Dear colleague,

An adsorptive filter of thickness $L$ captures a dissolved metal until its sites fill and the metal breaks through. The five problems below derive the outlet concentration as a function of time and apply it to copper ions in dilute acid on a chelating filter.

The conventions are these. The depth $z$ runs from the inlet, $z=0$, to the outlet, $z=L$. The concentration $c(z,t)$ is metal mass per liquid volume. The occupied capacity $s(z,t)$ and the total capacity $q$ are metal masses per bed volume. The porosity $\varepsilon$ is liquid volume per bed volume, and the superficial velocity $u$ is volume flow per cross-section of the whole bed.

The premises are plug flow without axial dispersion, constant $u$, $\varepsilon$, $q$ and $k$, and irreversible capture at the rate
\begin{equation}
\frac{\partial s}{\partial t}=k\,c\,(q-s).
\label{eq:rate}
\end{equation}
At $t=0$ all sites are free and the pores hold metal-free liquid. From then on the feed enters with constant concentration $c_0$.

\section*{Problem 1: The balance seen by the moving liquid}

Write the mass balance of the metal, and simplify it with the local time $T=t-\varepsilon z/u$.

\paragraph{Solution.}
A slice of unit cross-section and thickness $dz$ holds the metal mass $(\varepsilon c+s)\,dz$. The flow brings in $u\,c(z)$ per unit time and carries out $u\,c(z+dz)$. Hence
\begin{equation}
\varepsilon\frac{\partial c}{\partial t}+u\frac{\partial c}{\partial z}+\frac{\partial s}{\partial t}=0 .
\label{eq:balance}
\end{equation}
The liquid moves through the pores at speed $u/\varepsilon$, so $T$ is the time since the first feed liquid reached depth $z$. The chain rule gives
\begin{equation}
\left.\frac{\partial}{\partial t}\right|_z=\left.\frac{\partial}{\partial T}\right|_z,
\qquad
\left.\frac{\partial}{\partial z}\right|_t=\left.\frac{\partial}{\partial z}\right|_T-\frac{\varepsilon}{u}\left.\frac{\partial}{\partial T}\right|_z .
\end{equation}
The two terms with $\varepsilon$ cancel in \eqref{eq:balance}. With the free capacity $v=q-s$, the balance and the rate law become
\begin{equation}
u\frac{\partial c}{\partial z}=\frac{\partial v}{\partial T}=-k\,c\,v .
\label{eq:pair}
\end{equation}
From here on, derivatives with respect to $z$ are taken at fixed $T$.

\section*{Problem 2: A substitution that makes the equations linear}

Find a function $W(z,T)$ that turns the nonlinear pair \eqref{eq:pair} into one linear equation, and give its general solution.

\paragraph{Solution.}
The first equality in \eqref{eq:pair} is the condition for a potential $\phi$ to exist with
\begin{equation}
\frac{\partial\phi}{\partial T}=c,\qquad \frac{\partial\phi}{\partial z}=\frac{v}{u},\qquad \phi(0,0)=0 .
\end{equation}
Set $W=e^{k\phi}$. Then
\begin{equation}
\frac{\partial W}{\partial T}=k\,c\,W,\qquad
\frac{\partial W}{\partial z}=\frac{k}{u}\,v\,W .
\label{eq:W}
\end{equation}
Differentiating the second relation with respect to $T$ and inserting the first gives
\begin{equation}
\frac{\partial^2 W}{\partial T\,\partial z}
=\frac{k}{u}\,W\left(\frac{\partial v}{\partial T}+k\,c\,v\right)=0 .
\end{equation}
The bracket vanishes by \eqref{eq:pair}. Therefore $W$ is a function of $z$ plus a function of $T$, and its values on the two edges fix it:
\begin{equation}
W(z,T)=W(z,0)+W(0,T)-W(0,0).
\label{eq:edges}
\end{equation}

\section*{Problem 3: The breakthrough curve}

Insert the initial and inlet conditions and find $c(L,T)$. Check that the filter takes up its full capacity in the end.

\paragraph{Solution.}
At depth $z$ no metal has arrived before $T=0$, so $v(z,0)=q$. At the inlet $c(0,T)=c_0$ for $T>0$. The relations \eqref{eq:W} integrate along the two edges to
\begin{equation}
W(z,0)=e^{kqz/u},\qquad W(0,T)=e^{kc_0T},\qquad W(0,0)=1 .
\end{equation}
With \eqref{eq:edges} and $c=(\partial W/\partial T)/(kW)$, the outlet concentration for $T>0$ is
\begin{equation}
\frac{c(L,T)}{c_0}=\frac{e^{kc_0T}}{e^{kc_0T}+e^{kqL/u}-1},
\qquad T=t-\frac{\varepsilon L}{u}.
\label{eq:BA}
\end{equation}
This is the Bohart--Adams breakthrough curve. For $T<0$ the outlet delivers the original metal-free liquid and $c=0$.

Let $N=kqL/u$ and $\tau=kc_0T$. The first feed liquid leaves the filter with the fraction $e^{-N}$ of its metal. The total uptake per cross-section is
\begin{equation}
uc_0\int_0^\infty\left(1-\frac{c}{c_0}\right)dT
=\frac{u}{k}\Bigl[\tau-\ln\bigl(e^{\tau}+e^{N}-1\bigr)\Bigr]_{0}^{\infty}
=\frac{u}{k}\,N=qL ,
\end{equation}
which is the full capacity.

\section*{Problem 4: Service time, used capacity and mean leakage}

The filter is taken out of service when $c(L,T)/c_0$ reaches a limit $x$, with $e^{-N}<x<1$. Find the service time $T_b$, the fraction $\eta$ of the capacity used by then, and the mean outlet concentration $\bar c$ between $T=0$ and $T_b$.

\paragraph{Solution.}
Setting \eqref{eq:BA} equal to $x$ and solving for the exponential gives
\begin{equation}
T_b=\frac{1}{kc_0}\ln\left[\frac{x}{1-x}\left(e^{N}-1\right)\right].
\label{eq:Tb}
\end{equation}
For the used capacity, divide \eqref{eq:pair} by $uc$ and integrate over depth at fixed $T=T_b$:
\begin{equation}
\ln\frac{1}{x}=\frac{k}{u}\int_0^L v\,dz
\quad\Longrightarrow\quad
\eta=1-\frac{1}{qL}\int_0^L v\,dz=1-\frac{\ln(1/x)}{N}.
\label{eq:eta}
\end{equation}
This is also the final loading if metal-free liquid follows the feed at the inlet from $t=T_b$ on. The inlet concentration is then zero for $T>T_b$. Because $\partial c/\partial z$ is proportional to $c$, the concentration vanishes at every depth for $T>T_b$, and $s$ stays at its value at $T_b$.

For the leakage, \eqref{eq:W} gives $c=k^{-1}\,\partial\ln W/\partial T$. At the outlet $W(L,0)=e^{N}$, and \eqref{eq:Tb} gives $W(L,T_b)=(e^{N}-1)/(1-x)$. Hence
\begin{equation}
\frac{\bar c}{c_0}=\frac{1}{kc_0T_b}\ln\frac{W(L,T_b)}{W(L,0)}
=\frac{1}{kc_0T_b}\ln\frac{1-e^{-N}}{1-x}.
\label{eq:mean}
\end{equation}

\section*{Problem 5: Copper ions in dilute acid}

Dilute acid of constant composition carries 10 mg/m$^3$ of copper ions into a chelating filter 2 mm thick at a superficial velocity of 0.1 mm/s. The filter is replaced when the outlet reaches the fraction $x=0.01$ of the inlet concentration. The model filter has an assumed capacity $q$ of 2 kg of copper per m$^3$ of bed, an assumed rate constant $k$ of 0.4 m$^3$/(kg\,s) and an assumed porosity of 0.4. Find the initial leakage, the service time, the used capacity and the mean leakage. Then halve the velocity, with $k$, $q$ and $\varepsilon$ unchanged.

\paragraph{Solution.}
The exponent that governs capture in the clean filter is
\begin{equation}
N=\frac{kqL}{u}=16.0.
\end{equation}
The first feed liquid reaches the outlet after $\varepsilon L/u$, which is 8 s. It still contains $c_0e^{-N}$, or 1.13 ng/m$^3$ of copper. This lies below the replacement limit $xc_0$, so \eqref{eq:Tb} applies.

The service time $T_b$ is 33.0 days. If the filter captured all copper until its last site was full, it would last $qL/(uc_0)$, or 46.3 days. By \eqref{eq:eta}, the used fraction of the capacity is $\eta=0.712$, which corresponds to 2.85 g of copper per m$^2$ of filter cross-section.

During service, 285 m$^3$ of feed liquid leave each m$^2$ of cross-section. By \eqref{eq:mean}, their mean copper concentration is 0.0881\,\% of the inlet value. It lies below the replacement limit because the outlet concentration rises throughout service.

At half the velocity, $N$ doubles to 32.0. Equation \eqref{eq:Tb} then gives a service time of 79.3 days, and the used fraction rises to 0.856. The service time more than doubles, so the volume treated before replacement grows by the factor
\begin{equation}
\frac{(u/2)\,T_b(u/2)}{u\,T_b(u)}=1.20 .
\end{equation}
The gain follows from \eqref{eq:eta}: the unused capacity per cross-section, $(u/k)\ln(1/x)$, is proportional to the velocity. Slower flow therefore leaves fewer free sites behind when the outlet reaches the same limit.

The filled zone reaches deeper into the filter at half the velocity. The curves give the occupied fraction $s/q$ against depth at the local time $T=T_b$ for both velocities, with $x=0.01$, $L=2$ mm, $q=2$ kg/m$^3$ and $k=0.4$ m$^3$/(kg\,s) held fixed. The area between each curve and $s/q=1$ is proportional to the capacity left unused.

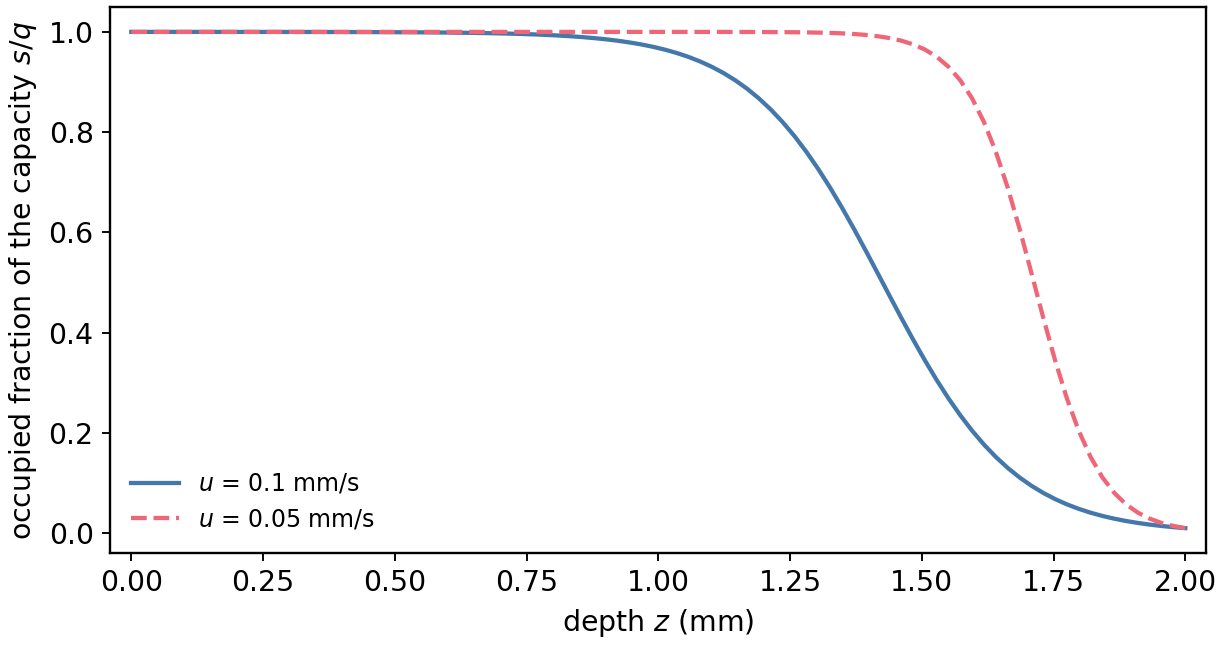

These times and loadings belong to the model filter with its assumed $q$, $k$ and $\varepsilon$.

With kind regards